Take an orbital $E$ doublet coupled linearly to one harmonic $e$ mode of frequency $\omega$, with Jahn–Teller energy $S\hbar\omega$. Let $|\pm\rangle$ be the orbital eigenstates of the $A_2$ operator. The coupling flips $|-\rangle\leftrightarrow|+\rangle$ each time it changes the vibrational quantum number by one. One member of the ground doublet therefore lives on a chain with alternating orbital labels,

$$|-\rangle,\ |+\rangle,\ |-\rangle,\ |+\rangle,\dots$$

with energies $1,2,3,4,\dots$ in units of $\hbar\omega$ and links $-\sqrt{2S}$ times $1,1,\sqrt2,\sqrt2,\dots$

Let $a^2$ and $b^2$ be the total weights on $|-\rangle$ and $|+\rangle$, with $a^2+b^2=1$. An $A_2$ perturbation reads the orbital imbalance, so its splitting is reduced by $p=a^2-b^2$. A strain connects the two members of the doublet. These are mirror images: the vibrational function attached to $|-\rangle$ in one is attached to $|+\rangle$ in the other. The strain element is that function's overlap with itself, $q=a^2$. Hence

$$q=\frac{1+p}{2}.$$

On the plot this is a construction with a ruler: at any $N$, each circle lies midway between the square of its colour and the dotted line.

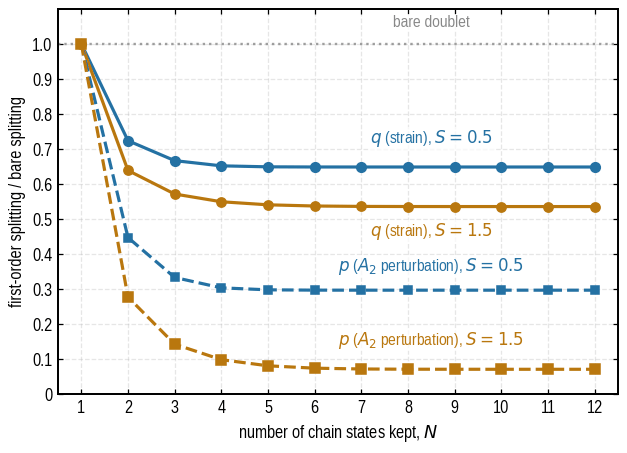

The first drop, from $N=1$ to $2$, is the admixture of $|+\rangle$. The next state is $|-\rangle$ again, which by its label alone would raise $p$, yet all four curves keep falling. Diagonalizing the two short chains gives

$$p_2=\frac{1}{\sqrt{1+8S}},\qquad p_3=\frac{1}{1+4S}.$$

Since $(1+4S)^2>1+8S$, $p_3$ is the smaller at any finite coupling. The two $|-\rangle$ states act together as a single partner for $|+\rangle$. Their combination lies closer in energy to $|+\rangle$ than the first state alone, and couples to it more strongly because the two links add. Both changes bring the orbital weights nearer to equality. Further out, energies grow linearly but links only as a square root, so the curves level off, later for the larger $S$.

The midpoint rule connects two separate experiments, but unevenly. The orange squares settle near 0.07, which predicts a strain factor of $(1+0.07)/2\approx0.535$; compare the orange circles. In the other direction, $p=2q-1$ doubles the error: an uncertainty of 0.01 in $q$ becomes 0.02 in $p$, more than a quarter of the orange plateau. Repeat the exercise with the blue pair and the same 0.02 is a much smaller fraction. At strong coupling, then, measure the $A_2$ splitting and infer the strain response. Both perturbations must stay in the first-order regime, which for strain means small against the gap to the next vibronic level it couples to.

The chain has the midpoint rule built in. Modes of different frequency, or quadratic coupling, can admit a vibrational function of $A_2$ symmetry, with weight $w$, into the $|-\rangle$ part. Then $q=(1+p)/2-2w$, and a measured strain factor below the midpoint gives $w$ directly.